# Cubic anisotropy of the hole–hole repulsion in a double acceptor

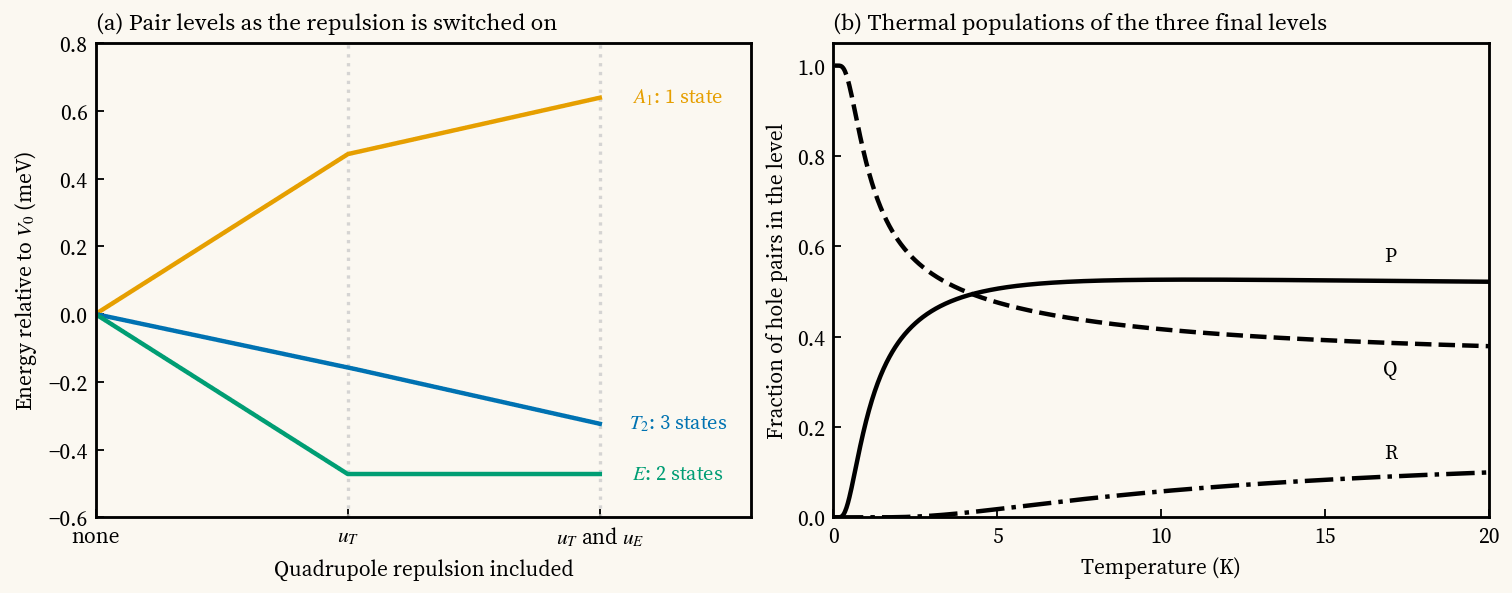

Two holes share the $\Gamma_8$ ground quartet of a double acceptor in a germanium-like host. The levels are first-order Coulomb energies for a variational orbital with s and d envelopes. Let $u_T$ and $u_E$ be the repulsion energies of the holes' quadrupole components of $T_2$ and $E$ symmetry. Their ratio $r=u_E/u_T$ measures the cubic anisotropy: at $r=1$ the $E$ and $T_2$ levels merge into $J=2$.

**One energy from the flat line.** In (a), the green line stays level once $u_T$ is in place, because the two $E$-type contributions cancel. Its height is therefore $-3u_T$. Reading $-0.47\pm0.01$ meV gives

$$u_T=0.157\pm0.003\ \text{meV}.$$

**A difference from the crossing.** In (b), the ground level is the curve that starts at 1; the curve that crosses it is $T_2$. Equal populations mean $3e^{-\Delta/k_BT}=2$, whatever $A_1$ holds. With the crossing at $4.2\pm0.2$ K,

$$\Delta=k_BT\ln\tfrac32=0.147\pm0.007\ \text{meV}.$$

Subtracting the two level heights in (a), each read to 0.01 meV, would double this error.

**The ratio.** Since $\Delta=2(u_T-u_E)$,

$$r=1-\frac{\Delta}{2u_T}=1-\frac{0.147}{0.314}=0.53\pm0.02,$$

with the reading errors combined in quadrature.

**A check on the unused level.** $A_1$ should lie at $2u_E+3u_T=(3+2r)\,u_T$. Work this out and compare it with the end of the orange line: they agree within the reading error.

The orbital matters far more than the reading. Including envelopes up to $\ell=8$ lowers $r$ to 0.28, so the $T_2$–$E$ gap is much less certain than the crossing suggests. Correlation and coupling to lattice distortions, both omitted, could even change the level order in a real centre.